\section*{Density response at fixed electron number, applied to a dimer row}

\textbf{Conventions.} The basis consists of a finite number of orthonormal sites $r$, and a sum over $r$ takes the place of the integral over space. The Hamiltonian $H$ is Hermitian, with orthonormal orbitals $\psi_i(r)$ and energies $e_i$. The potential energy $V(r)$ of an electron is diagonal in the sites. With smearing width $\sigma>0$ and both spins counted, the occupations are
\begin{equation}
f_i=f(e_i-\mu),\qquad f(x)=\frac{2}{1+e^{x/\sigma}},\qquad -f'(x)=\frac{1}{2\sigma\cosh^2(x/2\sigma)} .
\end{equation}
The density is $n(r)=\sum_i f_i|\psi_i(r)|^2$, and $f'_i$ means $f'(e_i-\mu)$.

\subsection*{Problem 1: response at fixed Fermi level}

Find the first-order change of $n(r)$ under a small real $\delta V(r)$ when $\mu$ is held fixed. Degenerate levels are allowed.

\textbf{Solution.} The density is the diagonal of the matrix $f(H-\mu)$. Take first a power of $H$. The product rule gives
\begin{equation}
\delta(H^m)=\sum_{p=0}^{m-1}H^p\,\delta V\,H^{m-1-p}.
\end{equation}
Between orbitals $i$ and $j$ this is $V_{ij}\sum_p e_i^p e_j^{m-1-p}$, with $V_{ij}=\sum_{r'}\psi_i^*(r')\delta V(r')\psi_j(r')$. The sum over $p$ equals $(e_i^m-e_j^m)/(e_i-e_j)$ for different energies and $m e_i^{m-1}$ for equal ones. By linearity the same rule holds for polynomials. It carries over to $f$, because polynomials can approach $f$ and $f'$ together, uniformly on a bounded interval that contains the spectrum. Hence
\begin{equation}
\delta f(H-\mu)_{ij}=F_{ij}V_{ij},\qquad
F_{ij}=\begin{cases}\dfrac{f_i-f_j}{e_i-e_j}, & e_i\neq e_j,\\ f'_i, & e_i=e_j.\end{cases}
\end{equation}
Taking the diagonal in the sites gives $\delta n(r)=\sum_{r'}\chi_\mu(r,r')\,\delta V(r')$ with
\begin{equation}
\chi_\mu(r,r')=\sum_{ij}F_{ij}\,\psi_i(r)\psi_j^*(r)\,\psi_i^*(r')\psi_j(r').
\end{equation}
The sum includes $i=j$, where $F_{ii}=f'_i$.

\subsection*{Problem 2: shift of the Fermi level}

The electron number $N=\sum_r n(r)$ is now held fixed. Find $d\mu$ to first order in $\delta V$.

\textbf{Solution.} Define the smeared local density of states and its total,
\begin{equation}
D(r)=-\sum_i f'_i|\psi_i(r)|^2,\qquad D_{\rm tot}=\sum_r D(r)=-\sum_i f'_i .
\end{equation}
Since $f'<0$, $D_{\rm tot}$ is positive. Raising $\mu$ by $d\mu$ at fixed $H$ adds the density $D(r)\,d\mu$. At fixed $\mu$, orthonormality $\sum_r\psi_i(r)\psi_j^*(r)=\delta_{ij}$ leaves the terms $i=j$ in the summed response:
\begin{equation}
\sum_r\delta n(r)\Big|_\mu=\sum_i f'_iV_{ii}=-\sum_{r'}D(r')\,\delta V(r').
\end{equation}
The two changes of the electron number must cancel, so
\begin{equation}
d\mu=\frac{\sum_{r'}D(r')\,\delta V(r')}{D_{\rm tot}} .
\end{equation}
The Fermi level moves by the average of $\delta V$ weighted with $D$.

\subsection*{Problem 3: the complete response}

Assemble the response at fixed $N$. Show that it gives zero for a constant potential and creates no net charge.

\textbf{Solution.} Adding $D(r)\,d\mu$ to the result of Problem 1 gives
\begin{equation}
\boxed{\;\chi_0(r,r')=\sum_{ij}F_{ij}\,\psi_i(r)\psi_j^*(r)\psi_i^*(r')\psi_j(r')+\frac{D(r)D(r')}{D_{\rm tot}}\;}
\end{equation}
For $\delta V=c$ orthonormality reduces the first term to $c\sum_i f'_i|\psi_i(r)|^2=-cD(r)$. The second term gives $+cD(r)$, and the sum is zero. Exchanging $i$ and $j$ shows that $\chi_0(r,r')=\chi_0(r',r)$. Therefore $\sum_r\chi_0(r,r')=0$ as well, which is conservation of charge.

\subsection*{Problem 4: surface bands of a dimer row}

A model of a Si(001) dimer row has 12 dimers with periodic ends. Each dimer carries one dangling-bond orbital on its up atom and one on its down atom. The site energies are $-\Delta$ (up) and $+\Delta$ (down), the coupling inside a dimer is $-t$, and the coupling between like atoms of neighbouring dimers is $s$. The assumed parameters are $\Delta=$ 0.2 eV, $t=$ 0.15 eV and $s=$ 0.2 eV. Find $\chi_0$ for a potential $(v_{\rm up},v_{\rm down})$ that repeats on every dimer.

\textbf{Solution.} For $k=2\pi m/M$, with $M$ the number of dimers and $m=0,\dots,M-1$, the bands are
\begin{equation}
e_\pm(k)=2s\cos k\pm g,\qquad g=\sqrt{\Delta^2+t^2}.
\end{equation}
The orbitals on the two atoms do not depend on $k$ apart from the Bloch phase:
\begin{equation}
u_-=(\sqrt a,\sqrt b),\quad u_+=(\sqrt b,-\sqrt a),\quad a=\tfrac12\Big(1+\frac{\Delta}{g}\Big),\quad b=1-a .
\end{equation}
A repeated potential couples equal $k$ only. Define the band fillings and band densities of states per dimer,
\begin{equation}
n_\pm=\frac1M\sum_k f(e_\pm(k)-\mu),\qquad L_\pm=-\frac1M\sum_k f'(e_\pm(k)-\mu).
\end{equation}

\emph{Between the bands.} The orbital product is $u_-u_+=\sqrt{ab}\,(1,-1)$ and the energy difference is $e_--e_+=-2g$. The two orders of the pair together give $-(ab/g)(n_--n_+)\,J$, where
\begin{equation}
J=\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.
\end{equation}

\emph{Within the bands.} With the column vectors $w_-=(a,b)^T$ and $w_+=(b,a)^T$, the local density of states is $D=L_-w_-+L_+w_+$. The terms within the bands and the Fermi-level term combine to
\begin{equation}
-L_-w_-w_-^T-L_+w_+w_+^T+\frac{DD^T}{L_-+L_+}
=-\frac{L_-L_+}{L_-+L_+}(w_--w_+)(w_--w_+)^T .
\end{equation}
Here $w_--w_+=(\Delta/g)(1,-1)^T$, and $ab=t^2/4g^2$. The result is
\begin{equation}
\chi_0=-XJ,\qquad X=\frac{t^2(n_--n_+)}{4g^3}+\frac{\Delta^2}{g^2}\,\frac{L_-L_+}{L_-+L_+}.
\end{equation}
The second part of $X$ needs both bands at the Fermi level: it goes to zero when either $L_-$ or $L_+$ does.

\subsection*{Problem 5: numbers, and a safe mixing fraction}

The row holds 2.4 electrons per dimer, and $\sigma=$ 0.05 eV. (a) Find $\mu$, $X$ and the response to $+v$ on the up atoms and $-v$ on the down atoms, with $v=$ 10 meV. (b) Let each site potential rise by $U$ times the electron number on that site, with an assumed $U=$ 2 eV. The site energies of Problem 4 are those at self-consistency. For which mixing fractions $\alpha$ does linear density mixing converge from a nearby start with the correct electron number and equal dimers?

\textbf{Solution.} (a) The condition $n_-+n_+=N/M$ fixes $\mu$. For the given potential, Problems 2 and 4 yield
\begin{equation}
d\mu=\frac{\Delta}{g}\,\frac{L_--L_+}{L_-+L_+}\,v,\qquad \delta n_{\rm up}=-\delta n_{\rm down}=-2Xv .
\end{equation}

\begin{center}
\begin{tabular}{ll}
Quantity & Value in the model\\ \hline
$\mu$ & 0.0879 eV\\
$n_-$, $n_+$ & 1.67, 0.730\\
$L_-$, $L_+$ & 2.62, 1.88 eV$^{-1}$\\
$X$ & 1.04 eV$^{-1}$\\
$d\mu$ & 1.31 meV\\
$\delta n_{\rm up}$ & −0.0208 electrons
\end{tabular}
\end{center}

The Fermi level lies inside the energy range of both bands. Without the Fermi-level term, the computed density change would carry a false net charge of $-(\Delta/g)(L_--L_+)v=$ −0.00588 electrons per dimer.

A direct calculation checks the result. The potential $\pm v$ replaces $\Delta$ by $\Delta-v$. Solving for $\mu$ anew at $v=\pm$0.5 meV and taking the central difference gives $\delta n_{\rm up}/v=$ −2.077 eV$^{-1}$, against $-2X=$ −2.077 eV$^{-1}$. The slope $d\mu/v$ comes out as 0.1306, against 0.1306 from the formula.

The complete $X$ is compared with its two parts as the coupling $s$ varies, with $\Delta=$ 0.2 eV, $t=$ 0.15 eV, $\sigma=$ 0.05 eV and 2.4 electrons per dimer held fixed in the row of 12 dimers. At small $s$ nearly all of $X$ comes from the first part, between the bands. The second part grows as the bands approach overlap at $2s=g$ and is the larger one at the model's $s=$ 0.2 eV, although it has by then passed its maximum.

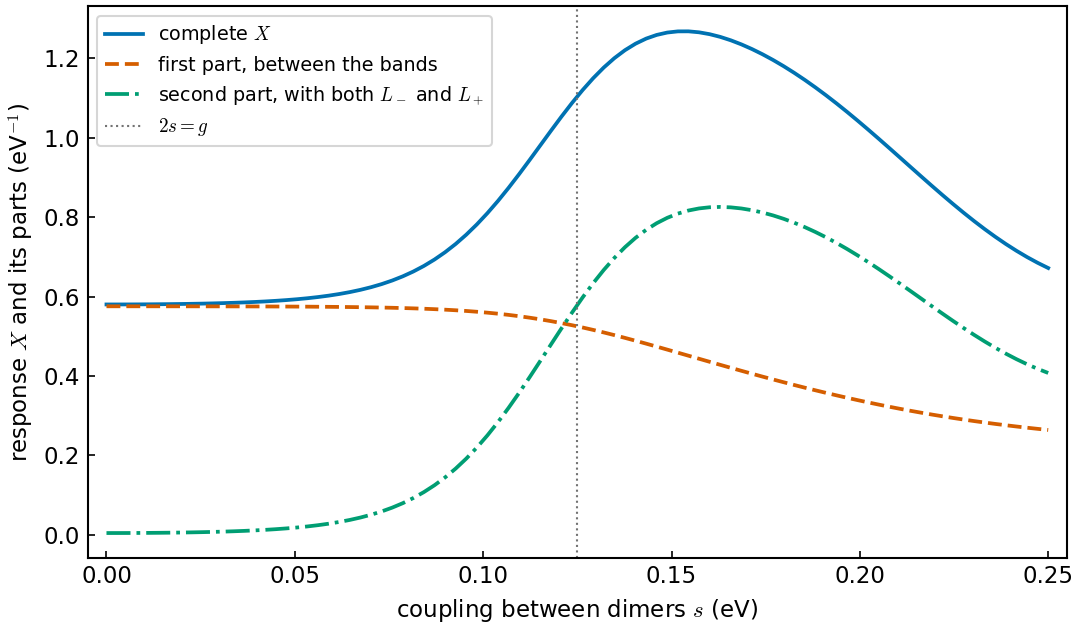

(b) One SCF step turns a density error $\delta n$ into $U\chi_0\delta n$. Mixing a fraction $\alpha$ of the output with $1-\alpha$ of the input gives the new error
\begin{equation}
\delta n_{\rm new}=\big[1-\alpha(1-U\chi_0)\big]\delta n .
\end{equation}
With the correct electron number and equal dimers, the error is proportional to $(1,-1)^T$. Since $J(1,-1)^T=2(1,-1)^T$, each step multiplies it by
\begin{equation}
\lambda=1-\alpha(1+2UX).
\end{equation}
The linearised iteration contracts for $|\lambda|<1$, that is, for
\begin{equation}
0<\alpha<\frac{2}{1+2UX}.
\end{equation}
In the model the upper limit is 0.388. The unmixed iteration, $\alpha=1$, has $\lambda=-2UX=$ −4.15 and diverges. The choice $\alpha=1/(1+2UX)=$ 0.194 makes $\lambda=0$ and removes the first-order error in one step.